\section*{Why do the sixteen Dirac bilinears contain just seven independent numbers?}

\subsection*{Question}

I have one Dirac spinor $\psi$ whose four components are commuting complex numbers. With $\bar\psi=\psi^\dagger\gamma^0$ and $\sigma^{\mu\nu}=\frac{i}{2}[\gamma^\mu,\gamma^\nu]$ I form
\begin{equation}
\begin{gathered}
S=\bar\psi\psi,\qquad P=\bar\psi\, i\gamma_5\psi,\qquad T^{\mu\nu}=\bar\psi\sigma^{\mu\nu}\psi,\\
j^\mu=\bar\psi\gamma^\mu\psi,\qquad k^\mu=\bar\psi\gamma^\mu\gamma_5\psi .
\end{gathered}
\label{eq:def}
\end{equation}
That makes sixteen quantities, but $\psi$ contains eight real numbers, and its overall phase cancels in each bilinear. Which relations remove the surplus? Is the tensor determined by the other ten? And how does this work out for a polarised electron plane wave with a kinetic energy of 500 keV?

\subsection*{Answer}

The relations are the Fierz--Pauli--Kofink identities. Problems 1 to 5 derive them and carry out the count, and Problem 6 treats your plane wave. The derivation uses no field equation. Its premise is that all bilinears are built from the same commuting spinor at the same point.

Take $\hbar=c=1$, the metric $(+,-,-,-)$ and $\epsilon^{0123}=-1$. Bold letters denote three-vectors, such as $\mathbf j=(j^1,j^2,j^3)$, and $\boldsymbol\sigma=(\sigma_1,\sigma_2,\sigma_3)$ are the Pauli matrices. In the chiral representation,
\begin{equation}
\gamma^0=\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad
\gamma^n=\begin{pmatrix}0&\sigma_n\\-\sigma_n&0\end{pmatrix},\qquad
\psi=\begin{pmatrix}L\\R\end{pmatrix},
\end{equation}
where $L$ and $R$ have two components each, and $\gamma_5=i\gamma^0\gamma^1\gamma^2\gamma^3=\mathrm{diag}(-1,1)$ in block form.

\subsubsection*{Problem 1. Write the sixteen bilinears in terms of $L$ and $R$.}

\textbf{Solution.} Since $\bar\psi=(R^\dagger,L^\dagger)$, we have $S=R^\dagger L+L^\dagger R$ and $P=i(L^\dagger R-R^\dagger L)$. Both are real, and they combine into one complex number,
\begin{equation}
Z\equiv S+iP=2R^\dagger L .
\label{eq:Z}
\end{equation}
The blocks of $\gamma^0\gamma^n=\mathrm{diag}(-\sigma_n,\sigma_n)$ do not mix $L$ with $R$, so the two currents are a sum and a difference of real four-vectors:
\begin{equation}
\begin{gathered}
j=r+\ell,\qquad k=r-\ell,\\
r^\mu=(R^\dagger R,\;R^\dagger\boldsymbol\sigma R),\qquad
\ell^\mu=(L^\dagger L,\;-L^\dagger\boldsymbol\sigma L).
\end{gathered}
\label{eq:rl}
\end{equation}
For the tensor, $\sigma^{0n}=i\,\mathrm{diag}(-\sigma_n,\sigma_n)$ and $\sigma^{12}=\mathrm{diag}(\sigma_3,\sigma_3)$, with cyclic permutations. Hence $T^{0n}=2\,\mathrm{Im}(R^\dagger\sigma_nL)$ and $T^{12}=2\,\mathrm{Re}(R^\dagger\sigma_3L)$. Collect the six real components into $\mathbf b=(T^{23},T^{31},T^{12})$ and $\mathbf d=(T^{01},T^{02},T^{03})$. Then
\begin{equation}
\mathbf W\equiv\mathbf b+i\mathbf d=2R^\dagger\boldsymbol\sigma L .
\label{eq:W}
\end{equation}

\subsubsection*{Problem 2. Find a rearrangement rule for four two-component spinors.}

\textbf{Solution.} The unit matrix and the Pauli matrices form a basis of the $2\times2$ matrices, with $\mathrm{tr}\,\sigma_n=0$ and $\mathrm{tr}(\sigma_m\sigma_n)=2\delta_{mn}$. Any such matrix is therefore $M=\frac12[\mathrm{tr}M+\mathrm{tr}(\boldsymbol\sigma M)\cdot\boldsymbol\sigma]$. Choose $M=\chi_2\chi_1^\dagger$. The components commute, so $\mathrm{tr}M=\chi_1^\dagger\chi_2$ and
\begin{equation}
\chi_2\chi_1^\dagger=\tfrac12\left[\chi_1^\dagger\chi_2+(\chi_1^\dagger\boldsymbol\sigma\chi_2)\cdot\boldsymbol\sigma\right].
\label{eq:outer}
\end{equation}
Multiplying by $\chi_3^\dagger$ on the left and $\chi_4$ on the right gives the rule
\begin{equation}
(\chi_1^\dagger\boldsymbol\sigma\chi_2)\cdot(\chi_3^\dagger\boldsymbol\sigma\chi_4)
=2(\chi_1^\dagger\chi_4)(\chi_3^\dagger\chi_2)-(\chi_1^\dagger\chi_2)(\chi_3^\dagger\chi_4).
\label{eq:fierz}
\end{equation}
Two special cases of \eqref{eq:outer} are
\begin{equation}
RR^\dagger=\tfrac12(r^0+\mathbf r\cdot\boldsymbol\sigma),\qquad
LL^\dagger=\tfrac12(\ell^0-\boldsymbol\ell\cdot\boldsymbol\sigma).
\label{eq:proj}
\end{equation}

\subsubsection*{Problem 3. Evaluate $j\cdot j$, $k\cdot k$ and $j\cdot k$.}

\textbf{Solution.} Setting all four spinors in \eqref{eq:fierz} equal to $R$ gives $|\mathbf r|^2=(r^0)^2$, so $r\cdot r=0$. In the same way $\ell\cdot\ell=0$. With $\chi_1=\chi_2=R$ and $\chi_3=\chi_4=L$,
\begin{equation}
r\cdot\ell=(R^\dagger R)(L^\dagger L)+(R^\dagger\boldsymbol\sigma R)\cdot(L^\dagger\boldsymbol\sigma L)
=2|R^\dagger L|^2=\tfrac12|Z|^2 .
\label{eq:rdotl}
\end{equation}
By \eqref{eq:rl}, $j\cdot j=2r\cdot\ell$, $k\cdot k=-2r\cdot\ell$ and $j\cdot k=r\cdot r-\ell\cdot\ell$. Thus
\begin{equation}
\boxed{\,j\cdot j=S^2+P^2=-k\cdot k,\qquad j\cdot k=0\,}
\label{eq:fpk}
\end{equation}
For $Z\neq0$ the current $j$ is timelike, and it points to the future because $j^0=\psi^\dagger\psi>0$. The axial current $k$ is then spacelike and orthogonal to it.

\subsubsection*{Problem 4. Express the tensor through $S$, $P$, $j$ and $k$, and decide when they fix it.}

\textbf{Solution.} Multiply \eqref{eq:W} by $Z^*=2L^\dagger R$ and write the product as a trace:
\begin{equation}
Z^*\mathbf W=4(L^\dagger R)(R^\dagger\boldsymbol\sigma L)
=4\,\mathrm{tr}\left(\boldsymbol\sigma\,LL^\dagger RR^\dagger\right).
\end{equation}
Insert \eqref{eq:proj} and use $\mathrm{tr}[\boldsymbol\sigma(\boldsymbol\ell\cdot\boldsymbol\sigma)(\mathbf r\cdot\boldsymbol\sigma)]=2i\,\boldsymbol\ell\times\mathbf r$. With $r=(j+k)/2$ and $\ell=(j-k)/2$ this gives
\begin{equation}
\begin{gathered}
Z^*\mathbf W=2\left(\ell^0\mathbf r-r^0\boldsymbol\ell-i\,\boldsymbol\ell\times\mathbf r\right)=\mathbf A-i\mathbf B,\\
\mathbf A=j^0\mathbf k-k^0\mathbf j,\qquad \mathbf B=\mathbf j\times\mathbf k .
\end{gathered}
\end{equation}
Now multiply by $Z$ and separate real and imaginary parts:
\begin{equation}
|Z|^2\,\mathbf b=S\mathbf A+P\mathbf B,\qquad |Z|^2\,\mathbf d=P\mathbf A-S\mathbf B .
\label{eq:bd}
\end{equation}
The tensor $j^\mu k^\nu-j^\nu k^\mu$ has $\mathbf A$ as its $(01,02,03)$ components and $\mathbf B$ as its $(23,31,12)$ components. For $\epsilon^{\mu\nu\alpha\beta}j_\alpha k_\beta$ the corresponding components are $-\mathbf B$ and $\mathbf A$. Therefore \eqref{eq:bd} reads
\begin{equation}
\boxed{\,(S^2+P^2)\,T^{\mu\nu}=P\,(j^\mu k^\nu-j^\nu k^\mu)+S\,\epsilon^{\mu\nu\alpha\beta}j_\alpha k_\beta\,}
\label{eq:tensor}
\end{equation}
The other ten bilinears fix the tensor provided that $S^2+P^2\neq0$.

This condition cannot be dropped. For $R=(1,0)^{\mathsf T}$ and $L=(0,e^{i\varphi})^{\mathsf T}$ one finds $S=P=0$, $j=(2,0,0,2)$ and $k=0$ for every $\varphi$, whereas $\mathbf W=2e^{i\varphi}(1,-i,0)$ changes with $\varphi$.

The invariants of the tensor follow without that condition. With $\chi_1=\chi_3=R$ and $\chi_2=\chi_4=L$, rule \eqref{eq:fierz} gives $\mathbf W\cdot\mathbf W=Z^2$, that is,
\begin{equation}
\tfrac12T_{\mu\nu}T^{\mu\nu}=|\mathbf b|^2-|\mathbf d|^2=S^2-P^2,\qquad \mathbf b\cdot\mathbf d=SP .
\label{eq:inv}
\end{equation}

\subsubsection*{Problem 5. Show that seven real values are independent when $Z\neq0$.}

\textbf{Solution.} Equation \eqref{eq:tensor} removes the six tensor components, and \eqref{eq:fpk} puts three conditions on the remaining ten values. To exclude a further relation, we construct a spinor for any real $S$, $P$, $j$, $k$ that obey \eqref{eq:fpk} with $Z\neq0$ and $j^0>0$.

The vectors $r=(j+k)/2$ and $\ell=(j-k)/2$ are null by \eqref{eq:fpk}, and $r\cdot j=\ell\cdot j=|Z|^2/2>0$. Since $j$ is timelike and points to the future, $r^0$ and $\ell^0$ are positive. Each right-hand side in \eqref{eq:proj} is then a Hermitian matrix with zero determinant and positive trace. It is thus the outer product of a two-component spinor with itself, which determines $R$ and $L$ up to one phase each.

By \eqref{eq:rdotl}, these spinors satisfy $|2R^\dagger L|^2=2r\cdot\ell=S^2+P^2$. Equation \eqref{eq:Z} therefore holds in modulus, and its argument fixes the relative phase of $L$ and $R$. The spinor exists and is unique up to its overall phase.

The admissible data can be written as
\begin{equation}
\begin{gathered}
Z=\rho e^{i\delta},\qquad j=\rho u,\qquad k=\rho s,\qquad \rho>0,\quad u^0>0,\\
u\cdot u=1,\qquad s\cdot s=-1,\qquad u\cdot s=0 .
\end{gathered}
\end{equation}
Here $\rho$ and $\delta$ are two free numbers, and $u$ has three free spatial components. The vector $s$ lies on the unit sphere of the three-dimensional space orthogonal to $u$ and takes two angles. The count is $2+3+2=7=16-6-3$.

\subsubsection*{Problem 6. Apply the identities to the polarised plane wave.}

A free electron of mass $m$ moves along $z$ with kinetic energy $K=500$ keV. Let its rest-frame spin lie in the $xz$ plane at $\theta=60^\circ$ from the momentum. (a) Find $S$, $P$, $j$ and $k$. (b) Obtain the tensor from them and check it directly. (c) Test \eqref{eq:fpk} on an incoherent mixture with weight $w=0.9$ for this spin direction and $1-w$ for the opposite one.

\textbf{Solution.} (a) Write $\psi\propto e^{-i(Et-pz)}$ with $E=m+K=m\cosh\eta$ and $p=m\sinh\eta$. The Dirac equation $(\gamma^\mu p_\mu-m)\psi=0$ becomes $(E+p\sigma_3)L=mR$ and $(E-p\sigma_3)R=mL$. Both say $R=e^{\eta\sigma_3}L$. Omitting the common plane-wave phase, we take
\begin{equation}
L=\frac{e^{-\eta\sigma_3/2}\xi}{\sqrt2},\qquad
R=\frac{e^{\eta\sigma_3/2}\xi}{\sqrt2},\qquad
\xi=\begin{pmatrix}\cos(\theta/2)\\ \sin(\theta/2)\end{pmatrix}.
\end{equation}
Then $Z=\xi^\dagger\xi=1$, so $S=1$ in this normalisation and $P=0$. Of the seven numbers, the Dirac equation has set $\delta=0$. The other six are the amplitude, the three momentum components and the two spin angles.

Using $\xi^\dagger\boldsymbol\sigma\xi=(\sin\theta,0,\cos\theta)$ in \eqref{eq:rl} gives
\begin{equation}
\begin{aligned}
j^\mu&=(\cosh\eta,\;0,\;0,\;\sinh\eta),\\
k^\mu&=(\sinh\eta\cos\theta,\;\sin\theta,\;0,\;\cosh\eta\cos\theta).
\end{aligned}
\end{equation}
With $m=511.0$ keV we have $\cosh\eta=1+K/m=1.978$, and so
\begin{equation}
j^\mu=(1.978,\;0,\;0,\;1.707),\qquad
k^\mu=(0.854,\;0.866,\;0,\;0.989).
\end{equation}
The three products agree with \eqref{eq:fpk}:
\begin{equation}
\begin{aligned}
j\cdot j&=3.914-2.914=1,\\
k\cdot k&=0.729-0.750-0.979=-1,\\
j\cdot k&=1.689-1.689=0 .
\end{aligned}
\end{equation}

(b) For $S=1$ and $P=0$, equation \eqref{eq:bd} reduces to $\mathbf b=\mathbf A$ and $\mathbf d=-\mathbf B$. This gives $T^{31}=T^{01}=T^{03}=0$ and
\begin{equation}
\begin{aligned}
T^{23}&=j^0k^1=\cosh\eta\sin\theta=1.713,\\
T^{12}&=j^0k^3-k^0j^3=\cos\theta=0.500,\\
T^{02}&=-j^3k^1=-\sinh\eta\sin\theta=-1.478.
\end{aligned}
\end{equation}
For the direct check, $\sigma_1$ and $\sigma_2$ anticommute with $\sigma_3$, so \eqref{eq:W} yields
\begin{equation}
\mathbf W=\xi^\dagger e^{\eta\sigma_3/2}\,\boldsymbol\sigma\,e^{-\eta\sigma_3/2}\xi
=(\cosh\eta\sin\theta,\;-i\sinh\eta\sin\theta,\;\cos\theta).
\end{equation}
Its real and imaginary parts are the same six values. The first invariant in \eqref{eq:inv} is $2.936+0.250-2.186=1=S^2-P^2$.

The components $T^{23}$ and $T^{02}$ grow in magnitude with the kinetic energy, but their squares enter \eqref{eq:inv} with opposite signs and $T^{12}$ is constant, so the invariant $|\mathbf b|^2-|\mathbf d|^2$ stays at $1$. The figure shows the three components and the invariant against $K$ for $S=1$ and a fixed spin angle $\theta=60^\circ$. The vertical line marks the electron of this problem, $K=500$ keV.

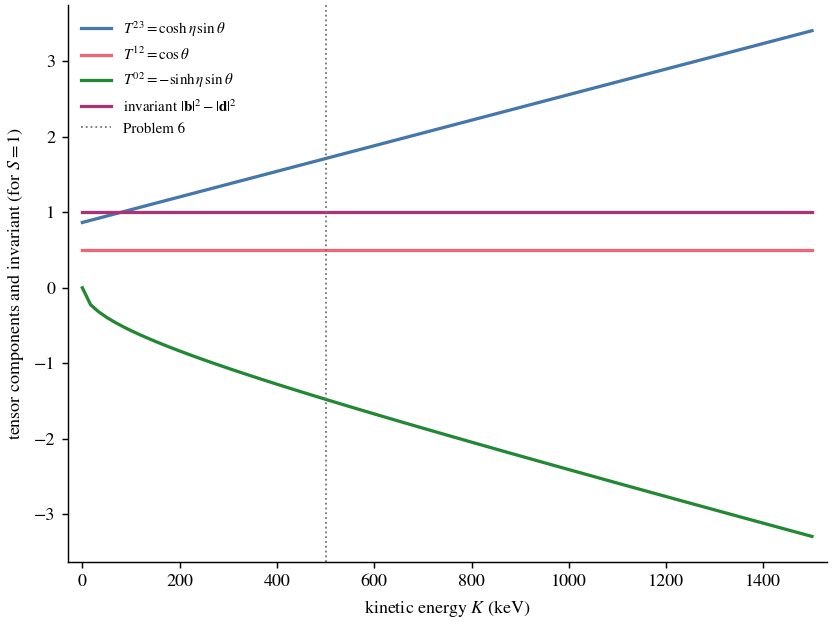

(c) Reversing the spin, $\theta\to\theta+\pi$, leaves $S$, $P$ and $j$ unchanged and reverses $k$. The averages over the mixture are therefore $\langle j\rangle=j$ and $\langle k\rangle=(2w-1)k$, with
\begin{equation}
-\langle k\rangle\cdot\langle k\rangle=(2w-1)^2=0.64,\qquad \langle j\rangle\cdot\langle j\rangle=1 .
\end{equation}
These values violate \eqref{eq:fpk}, so no single spinor reproduces them. The averaged bilinears of this 500 keV beam obey the identities if and only if $w=0$ or $w=1$, that is, when the beam is fully polarised.